\section*{Inferring flight length, clock offset and resolution of a magnetic bottle}

A magnetic bottle with a flight tube of nominal length 2 m records photoelectrons from N$_2$. One valence level, with the same final state of the ion, is followed at three photon energies $h\nu_i$. Each run gives a line with mean clock reading $u_i$ and standard deviation $w_i$ in time. The data are made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{cccc}
line $i$ & $h\nu_i$ (eV) & $u_i$ (ns) & $w_i$ (ns)\\ \hline
1 & 17 & 2356.2 & 5.31\\
2 & 21 & 1418.2 & 1.38\\
3 & 37 & 767.1 & 0.83
\end{tabular}
\end{center}

The standard error is $\sigma_u=$ 0.3 ns for each $u_i$ and $\sigma_w=$ 0.03 ns for each $w_i$. All six errors are independent, and the photon energies are taken as free of error. The pulse period is $T=$ 2500 ns.

\textbf{Task.} Find the effective flight length $L$, the clock offset $t_0$, the energy offset $B$, the timing jitter $s_t$ and the energy spread $s_E$, each with its standard error. Then find the energy window free of frame overlap in run 3.

\subsection*{Model}

The electrons are nonrelativistic and travel along the tube axis with constant kinetic energy $E_i$. The ion takes up no kinetic energy. The offset $B$ is the ionisation energy of the level minus the energy gained between source and tube. With $m$ the electron mass and $t_i$ the flight time,
\begin{equation}
E_i=h\nu_i-B,\qquad t_i=L\sqrt{\frac{m}{2E_i}},\qquad u_i=t_0+t_i .
\end{equation}
Differentiation gives the positive factor
\begin{equation}
k_i=\left|\frac{dt}{dE}\right|_i=\frac{t_i}{2E_i}=\frac{t_i^3}{mL^2}.
\end{equation}
It has two uses. A small time interval $\delta t$ corresponds to an energy interval
\begin{equation}
\delta E=\frac{\delta t}{k}=2\sqrt{\frac{2}{m}}\,\frac{E^{3/2}\,\delta t}{L},
\end{equation}
and conservation of counts, $N(E)\,|dE|=N(t)\,|dt|$, gives
\begin{equation}
N(E)=N(t)\,\frac{t^3}{mL^2}.
\end{equation}

\subsection*{Step 1: the three positions}

Differences of readings remove $t_0$, and their ratio removes $L$:
\begin{equation}
\frac{u_1-u_2}{u_2-u_3}=\frac{E_1^{-1/2}-E_2^{-1/2}}{E_2^{-1/2}-E_3^{-1/2}} .
\end{equation}
The right side depends on $B$ alone. Its numerator and denominator are half the integrals of $E^{-3/2}$ over $[E_1,E_2]$ and $[E_2,E_3]$. Raising $B$ shifts both ranges down, and the logarithm of each integral then grows at a rate equal to the mean of $3/(2E)$ over its range, weighted with $E^{-3/2}$. This mean is larger for the lower range, so the ratio rises with $B$ and the equation has at most one root. The measured ratio is 1.441, and the root is $B=$ 14.803 eV. Then
\begin{equation}
L=\frac{u_1-u_3}{\sqrt{m/2}\,\bigl(E_1^{-1/2}-E_3^{-1/2}\bigr)},\qquad t_0=u_1-L\sqrt{\frac{m}{2E_1}}
\end{equation}
give $L=$ 2.0384 m and $t_0=$ 37.6 ns. The kinetic energies are 2.197, 6.197 and 22.197 eV.

\subsection*{Step 2: errors of the calibration}

To first order, a change of the parameters changes the readings by
\begin{equation}
\delta u_i=\delta t_0+t_i\,\frac{\delta L}{L}+k_i\,\delta B .
\end{equation}
Let $J$ be the matrix with rows $(1,t_i,k_i)$ and let $G=J^{-1}$. Then
\begin{equation}
\begin{pmatrix}\delta t_0\\ \delta L/L\\ \delta B\end{pmatrix}=G\begin{pmatrix}\delta u_1\\ \delta u_2\\ \delta u_3\end{pmatrix},\qquad C=\sigma_u^2\,G\,G^{\mathsf T},
\end{equation}
where $C$ is the covariance matrix of the three quantities on the left. The square roots of its diagonal give standard errors of 0.97 ns for $t_0$, 2.2 mm for $L$ and 3.2 meV for $B$. The correlation coefficient of $L$ and $B$ is -0.97. For quantities that contain both, the errors are therefore propagated through the rows of $G$, which includes this correlation.

The effective length exceeds the nominal one by 38 mm, which is more than three standard errors.

\subsection*{Step 3: the widths}

Let the clock add a jitter of standard deviation $s_t$, equal for all lines. Let the electron energies have a standard deviation $s_E$, also equal for all lines and independent of the jitter. To first order in the energy deviation, the variances add as
\begin{equation}
w_i^2=s_t^2+k_i^2s_E^2 .
\end{equation}
Lines 1 and 3 determine both unknowns:
\begin{equation}
s_E^2=\frac{w_1^2-w_3^2}{k_1^2-k_3^2},\qquad s_t^2=\frac{k_1^2w_3^2-k_3^2w_1^2}{k_1^2-k_3^2}.
\end{equation}
The errors come from the widths and from the calibration. Since $k_i\propto L\,E_i^{-3/2}$,
\begin{equation}
\frac{\delta k_i}{k_i}=\frac{\delta L}{L}+\frac{3\,\delta B}{2E_i}.
\end{equation}
Varying the variance equation and collecting the known terms in
\begin{equation}
y_i=w_i\,\delta w_i-k_i^2s_E^2\,\frac{\delta k_i}{k_i}
\end{equation}
leaves $y_i=s_t\,\delta s_t+k_i^2s_E\,\delta s_E$, with the solution
\begin{equation}
\delta s_E=\frac{y_1-y_3}{s_E\,(k_1^2-k_3^2)},\qquad
\delta s_t=\frac{k_1^2y_3-k_3^2y_1}{s_t\,(k_1^2-k_3^2)} .
\end{equation}
Insert $\delta L/L$ and $\delta B$ from Step 2, collect the coefficients of the five independent errors $\delta w_1,\delta w_3,\delta u_1,\delta u_2,\delta u_3$, multiply each by its standard error, and add the squares. The results are
\begin{itemize}
\item $s_E=$ 9.95 meV with standard error 0.06 meV;
\item $s_t=$ 0.814 ns with standard error 0.031 ns.
\end{itemize}
The width of line 2 was not used. The model predicts it as 1.37 ns, which agrees with the reading within $\sigma_w$.

\subsection*{Step 4: resolution and count density}

The jitter alone contributes $s_t/k_i$ to the standard deviation on the energy axis. One count per ns at line $i$ becomes $k_i$ counts per eV.

\begin{center}
\begin{tabular}{ccc}
line $i$ & $s_t/k_i$ (meV) & $k_i$ (ns/eV)\\ \hline
1 & 1.54 & 528\\
2 & 7.31 & 111\\
3 & 49.5 & 16.4
\end{tabular}
\end{center}

The jitter contribution is below $s_E$ for line 1 and above it for line 3. A better clock thus narrows line 3 more than line 1, relative to their widths.

The standard deviation on the energy axis is plotted against the kinetic energy $E$, with $L=$ 2.0384 m, $s_t=$ 0.814 ns and $s_E=$ 9.95 meV held fixed. The jitter contribution rises as $E^{3/2}$ and crosses the constant $s_E$ at 7.6 eV, between lines 2 and 3. The points for lines 1 and 3 lie on the total curve by construction, while the point for line 2 tests it.

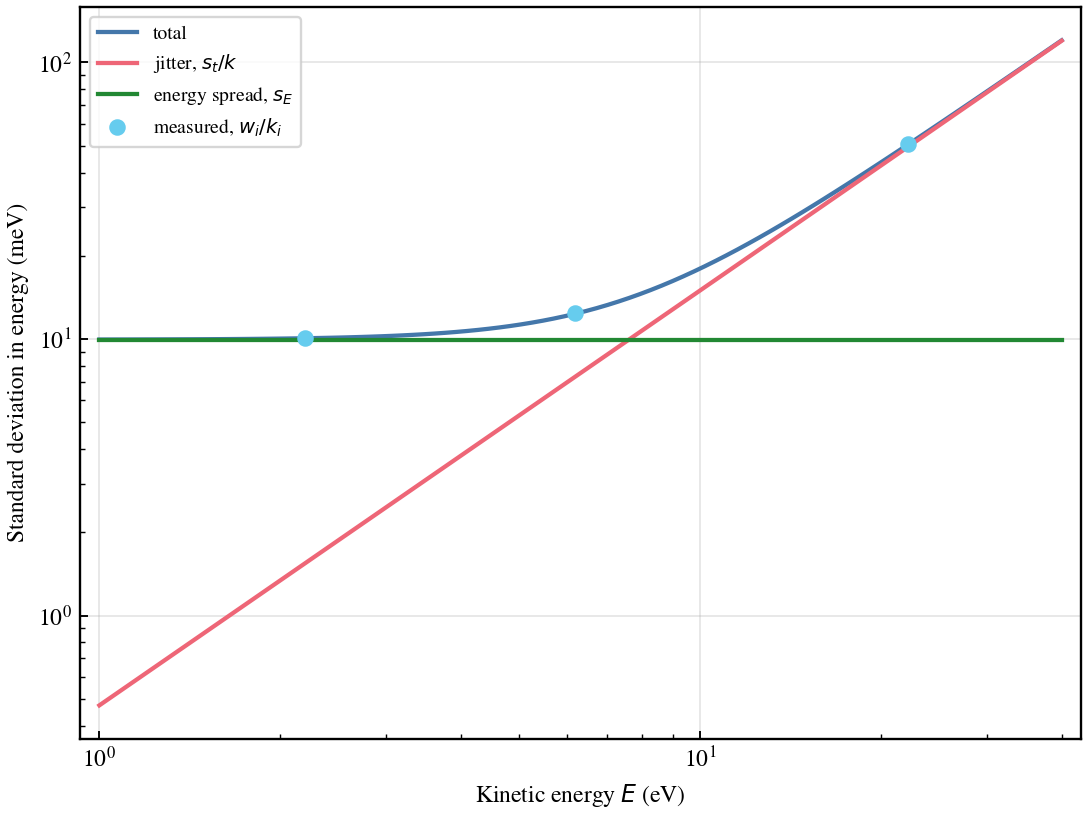

\subsection*{Step 5: frame overlap}

Let line 3 contain the fastest electrons of its run, and neglect its width here. Electrons from successive pulses stay separate if $t_{\mathrm{slow}}-t_3<T$. The slowest electrons must therefore have an energy above
\begin{equation}
E_{\min}=\frac{mL^2}{2\,(T+t_3)^2}.
\end{equation}
Because $\delta t_3/t_3=\delta L/L+\delta B/(2E_3)$, the error follows from
\begin{equation}
\frac{\delta E_{\min}}{E_{\min}}=\frac{2T}{T+t_3}\,\frac{\delta L}{L}-\frac{t_3}{T+t_3}\,\frac{\delta B}{E_3}.
\end{equation}
With the rows of $G$ this gives $E_{\min}=$ 1.1325 eV with standard error 2.0 meV. The window free of overlap in run 3 extends from this energy up to $E_3=$ 22.197 eV.